# Inferring the cooling birefringence of a lens blank from polarimeter readings

A glass blank that sets while its core is warmer than its rim is left stressed once its temperature has evened out, and the stress makes it birefringent. The inverse problem is to recover the parameters of the glass from that birefringence and two auxiliary tests, and to find how fast a larger blank may be cooled.

## The readings

The glass is a model of a lead-free flint for lenses working at 365 nm. All readings and uncertainties are made up for this exercise and rounded as data are, so the parameters inferred from them belong to the model. Uncertainties are standard deviations.

**Radial scan.** Two cylinders of radius $R$ = 80 mm and lengths 500 mm and 700 mm are cooled together at a common rate $q$ = 0.50 K/h, known to 2%. After they reach a uniform temperature, a polarimeter looks parallel to the axis at several radii $r$. It records the optical path difference between radial and tangential polarisation, followed continuously from the axis outward. The table lists $y$, the reading for the long cylinder minus that for the short one. Each value has an independent Gaussian error with $u_y$ = 1.0 nm.

| $r$ (mm) | 10 | 25 | 40 | 55 | 65 | 75 |
|---|---|---|---|---|---|---|
| $y$ (nm) | 3.5 | 9.1 | 24.1 | 41.6 | 59.9 | 77.8 |

The zero of the polarimeter may have shifted between the two cylinders. All positions share a centring error $d$ along the scan line, with uncertainty $u_d$ = 0.5 mm.

**Load test.** A bar of the same glass, of width $b$ = 10 mm across the beam, is compressed along its length by a force $F$ = 500 N, known to 0.5%. On loading, the path difference between light polarised along and across the load changes by $\delta_B$ = −141 nm, with uncertainty 1 nm. The scan and the load test use the same polarimeter at 365 nm, and its gain is known to 3%.

**Lag test.** A third cylinder of radius $R$ is cooled steadily at $q_T$ = 6.0 K/h, known to 1%. At mid-length its axis is warmer than its surface by $\Theta$ = 5.3 K, with uncertainty 0.1 K.

The radius, lengths and width are taken as free of error. The unknowns are the stress-optic coefficient, the thermal diffusivity, the stress produced per kelvin, and the cooling rate that holds the birefringence to 2 nm/cm out to a radius $r_a$ = 100 mm in a long blank.

## Premises and conventions

1. The glass is homogeneous and isotropic. Its linear expansion coefficient $a$, Young modulus $E$, Poisson ratio $\nu$, thermal diffusivity $D$ and stress-optic coefficient $C$ are constants.
2. During cooling every point falls in temperature at the same rate, with $q>0$. Away from the ends, heat flows radially.
3. The whole section becomes elastic at one instant, at which it is free of stress. From then on it is linearly elastic, without relaxation.
4. The surfaces carry no load, and the stress is axially symmetric without torsion. Each cylinder has an interior in which the stress is independent of the axial coordinate $z$ and the axial strain is uniform. The end zones are the same in both scanned cylinders.
5. Tension is positive. Rays are straight, and the birefringence obeys the linear stress-optic law $n_1-n_2=C(\sigma_1-\sigma_2)$. Here 1 and 2 are the principal directions of the stress in the plane normal to the ray, and $n_1$ is the index for light polarised along direction 1.

## The forward model

### Temperature at freezing

With $\partial T/\partial t=-q$, the heat equation reads

$$\frac{D}{r}\frac{\partial}{\partial r}\left(r\frac{\partial T}{\partial r}\right)=-q .$$

The solution that is regular on the axis and equals the surface temperature $T_s$ at $r=R$ is

$$T=T_s+\frac{q\,(R^2-r^2)}{4D}. \tag{1}$$

Between freezing and the final uniform state, the temperature therefore changes by a constant plus

$$\Delta T(r)=\frac{q\,r^2}{4D}.$$

A uniform temperature change causes no stress in a free homogeneous body, so the constant is dropped.

### Stress after equalisation

Hooke's law for the radial strain is

$$\varepsilon_r=\frac{\sigma_r-\nu(\sigma_\theta+\sigma_z)}{E}+a\,\Delta T,$$

and the tangential and axial strains follow by permuting the indexes. Radial equilibrium and the compatibility of the strains require

$$\sigma_\theta=\frac{d(r\sigma_r)}{dr},\qquad \varepsilon_r=\frac{d(r\varepsilon_\theta)}{dr}.$$

The axial component of Hooke's law gives $\sigma_z=\nu(\sigma_r+\sigma_\theta)+E(\varepsilon_z-a\Delta T)$, with $\varepsilon_z$ uniform. Inserting this in the compatibility condition and using equilibrium leaves

$$\frac{d}{dr}\left(\sigma_r+\sigma_\theta+M\Delta T\right)=0,\qquad M=\frac{aE}{1-\nu}.$$

The modulus $M$ is a stress per kelvin. Equilibrium also gives $\sigma_r+\sigma_\theta=r^{-1}\,d(r^2\sigma_r)/dr$, so a second integration yields $\sigma_r$ as a constant minus $Mqr^2/(16D)$ for a stress that is finite on the axis. The condition $\sigma_r(R)=0$ fixes that constant, and zero net axial force fixes $\varepsilon_z$. With $x=r^2/R^2$,

$$\sigma_r=\sigma_0(1-x),\quad \sigma_\theta=\sigma_0(1-3x),\quad \sigma_z=2\sigma_0(1-2x),\qquad \sigma_0=\frac{MqR^2}{16D}. \tag{2}$$

For $M>0$ the core is in tension, and the surface carries a tangential and axial compression of magnitude $2\sigma_0$.

### Birefringence along the axis

An axial ray responds to $\sigma_r-\sigma_\theta=2\sigma_0x$. Away from the ends,

$$\Delta n=n_r-n_\theta=\frac{C\,aE\,q\,r^2}{8D(1-\nu)}=\frac{G\,q\,r^2}{8},\qquad G=\frac{CM}{D}. \tag{3}$$

The magnitude $|\Delta n|$ follows with $|G|$ in place of $G$. It vanishes on the axis, grows as $r^2$, and at a given $r$ is independent of the outer radius.

## What the readings determine

By axial symmetry the transverse principal directions are radial and tangential at every $z$, so signed path differences add along a ray. The end zones cancel in the difference between the two cylinders. What remains is an interior length $\ell$ = 200 mm, the difference of their lengths:

$$y_i=y_0+s\,x_i+e_i,\qquad s=\frac{G\,q\,R^2\ell}{8}. \tag{4}$$

Here $y_0$ is the zero shift and $e_i$ is the error of reading $i$.

Multiplying $C$ by a factor and dividing $M$ by the same factor leaves equation (4) unchanged, and so does scaling $M$ and $D$ together. The scan thus determines $G$, and further scans at other radii or rates cannot split it into its factors.

The auxiliary tests supply two of the factors. A bar of thickness $t$ along the beam carries the stress $-F/(bt)$, so $\delta_B=-CF/b$, whatever its thickness. Equation (1) gives the lag as $\Theta=q_TR^2/(4D)$. The inversion is

$$G=\frac{8s}{qR^2\ell},\qquad C=-\frac{b\,\delta_B}{F},\qquad D=\frac{q_TR^2}{4\Theta},\qquad M=\frac{GD}{C}. \tag{5}$$

Equations (2) and (4) also give the stress scale directly:

$$\sigma_0=\frac{s}{2\ell C}. \tag{6}$$

The constants $a$, $E$ and $\nu$ enter the readings through $M$. Two glasses with equal $C$, $D$ and $M$ give the same data, so these three constants remain unseparated.

## Fitting the scan

The $N=6$ readings have equal uncertainties, so we minimise $\sum_i(y_i-y_0-sx_i)^2$. Setting the derivatives with respect to $y_0$ and $s$ to zero gives, with bars for means and hats for estimates,

$$\hat s=\sum_i w_iy_i,\qquad \hat y_0=\bar y-\hat s\,\bar x,\qquad w_i=\frac{x_i-\bar x}{S},\qquad S=\sum_i(x_i-\bar x)^2 .$$

The weights satisfy $\sum w_i=0$, $\sum w_ix_i=1$ and $\sum w_i^2=1/S$. The first two relations turn equation (4) into $\hat s-s=\sum w_ie_i$, from which the zero shift has dropped out. The third gives the variance of the slope. Since $\sum w_i=0$, the mean $\bar y$ is uncorrelated with $\hat s$, and their contributions to the variance of $\hat y_0$ add:

$$u_s=\frac{u_y}{\sqrt S},\qquad u_0=u_y\sqrt{\frac1N+\frac{\bar x^2}{S}}. \tag{7}$$

| $r_i$ (mm) | $x_i$ | $w_i$ | Residual $y_i-\hat y_0-\hat s x_i$ (nm) |
|---|---|---|---|
| 10 | 0.0156 | -0.674 | 0.58 |
| 25 | 0.0977 | -0.529 | -0.96 |
| 40 | 0.2500 | -0.259 | 0.79 |
| 55 | 0.4727 | 0.136 | -1.08 |
| 65 | 0.6602 | 0.469 | 0.91 |
| 75 | 0.8789 | 0.857 | -0.22 |

With $\bar x$ = 0.396 and $S$ = 0.564, the slope is $\hat s$ = (87.0 ± 1.3) nm and the zero shift is $\hat y_0$ = (1.6 ± 0.7) nm. The birefringence at the rim, $\hat s/\ell$, is 4.35 nm/cm.

The squared residuals, summed and divided by $u_y^2$, give $\chi^2$ = 3.9. For a two-parameter linear fit with independent Gaussian errors, $\chi^2$ has mean $N-2=4$ and standard deviation $\sqrt8$. The value found is within one standard deviation of that mean, so the scan is consistent with the $r^2$ law.

The fit of equation (4) is drawn with the six readings against the radius, for $R$ = 80 mm, $\ell$ = 200 mm and $q$ = 0.50 K/h. The parabola starts from the zero shift of 1.6 nm on the axis and rises by $\hat s$ = 87.0 nm to the rim. The readings fall on both sides of it, and none departs from it by more than 1.1 nm, about the uncertainty $u_y$ of one reading.

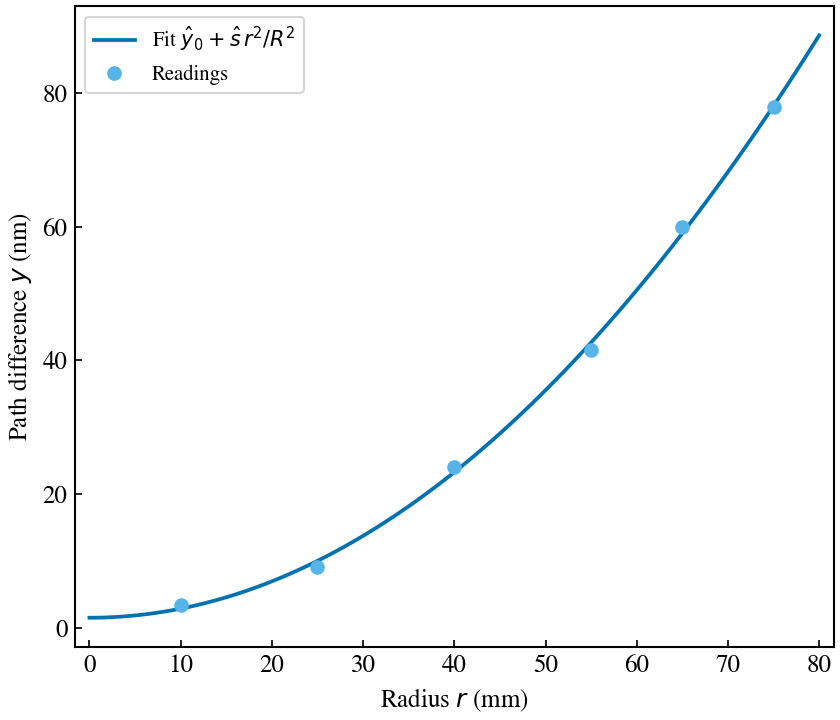

Forcing the line through the origin would give the slope $\sum x_iy_i/\sum x_i^2=\hat s+\hat y_0\sum x_i/\sum x_i^2$. That is a shift of 2.5 nm, larger than $u_s$, so the zero shift is kept as a fitted parameter.

## How the errors carry through

Let $\eta$ denote a relative error, the value used minus the true value, divided by the true value. Let $\rho$ be its standard deviation. The sources of error are taken as mutually independent, and the propagation is to first order.

**Centring.** If the true positions are $r_i+d$, each $x_i$ gains $2r_id/R^2$. The readings gain $s$ times this amount, and the weights pass it on to the slope as a relative error $\kappa d$, where

$$\kappa=\frac{2}{R^2}\sum_i w_ir_i .$$

For this scan $\kappa$ is 2.2% per millimetre.

**Gain.** A gain error multiplies both $\hat s$ and $\delta_B$ by the same factor $1+\eta_g$.

**Combination.** Write $\eta_s$ and $\eta_B$ for the reading errors of the slope and the bar. Logarithmic differentiation of equations (5) and (6) gives

$$\begin{aligned}
\eta_G&=\eta_s+\kappa d+\eta_g-\eta_q,\\
\eta_C&=\eta_B+\eta_g-\eta_F,\\
\eta_D&=\eta_{q_T}-\eta_\Theta,\\
\eta_M&=\eta_G+\eta_D-\eta_C=\eta_s+\kappa d-\eta_q+\eta_{q_T}-\eta_\Theta-\eta_B+\eta_F,\\
\eta_{\sigma_0}&=\eta_s+\kappa d-\eta_B+\eta_F .
\end{aligned} \tag{8}$$

The final form of each line is a sum of independent terms, so their variances add. For example,

$$\rho_G^2=(u_s/\hat s)^2+(\kappa u_d)^2+\rho_g^2+\rho_q^2 .$$

| Source | Relative uncertainty (%) | Enters |
|---|---|---|
| Scan noise | 1.5 | $G$, $M$, $\sigma_0$ |
| Centring | 1.1 | $G$, $M$, $\sigma_0$ |
| Polarimeter gain | 3.0 | $G$, $C$ |
| Cooling rate $q$ | 2.0 | $G$, $M$ |
| Bar reading | 0.7 | $C$, $M$, $\sigma_0$ |
| Force | 0.5 | $C$, $M$, $\sigma_0$ |
| Cooling rate $q_T$ | 1.0 | $D$, $M$ |
| Lag | 1.9 | $D$, $M$ |

## The inferred parameters

Equations (5), (6) and (8) give the following values for the model glass.

| Parameter | Estimate | Relative uncertainty (%) |
|---|---|---|
| Birefringence coefficient $G$ | 3.91 s/(K m²) | 4.1 |
| Stress-optic coefficient $C$ | 2.82 × 10⁻⁶ MPa⁻¹ | 3.1 |
| Thermal diffusivity $D$ | 0.503 mm²/s | 2.1 |
| Modulus $M=aE/(1-\nu)$ | 0.698 MPa/K | 3.6 |
| Stress scale $\sigma_0$ | 0.0771 MPa | 2.1 |

The modulus $M$ has a smaller relative uncertainty than $G$, from which it is computed. The gain error is common to $G$ and $C$ and cancels in their ratio. It correlates the two estimates, with coefficient $\rho_g^2/(\rho_G\rho_C)$ = 0.71. Treating $G$, $C$ and $D$ as independent would add a spurious $2\rho_g^2$ to $\rho_M^2$ and give 5.6% in place of 3.6%.

## The permitted cooling rate

Consider the interior of an uncut long blank of the same glass, of radius at least $r_a$, that satisfies the same premises. By equation (3) the largest birefringence within $r\le r_a$ occurs at $r_a$. A limit $\Delta n_{\max}$ is therefore reached at the rate

$$q_{\lim}=\frac{8\,\Delta n_{\max}}{|G|\,r_a^2}. \tag{9}$$

Doubling $r_a$ divides this rate by four. For 2 nm/cm at 100 mm, $q_{\lim}$ = 0.147 K/h.

The relative error of $q_{\lim}$ is $-\eta_G$, so its uncertainty is 4.1%, and the load and lag tests do not enter it. Requiring the predicted birefringence plus two standard deviations to meet the limit lowers the rate to $q_{\lim}/(1+2\rho_G)$ = 0.136 K/h.

The polarimeter gain supplies 54% of the variance of $q_{\lim}$, more than the other three sources together. Averaging repeated scans with unchanged centring and gain reduces the scan noise and leaves the other terms, so the uncertainty would approach 3.8%. Calibrating the gain to 1% with the present single scan would do better, bringing it to 2.9%.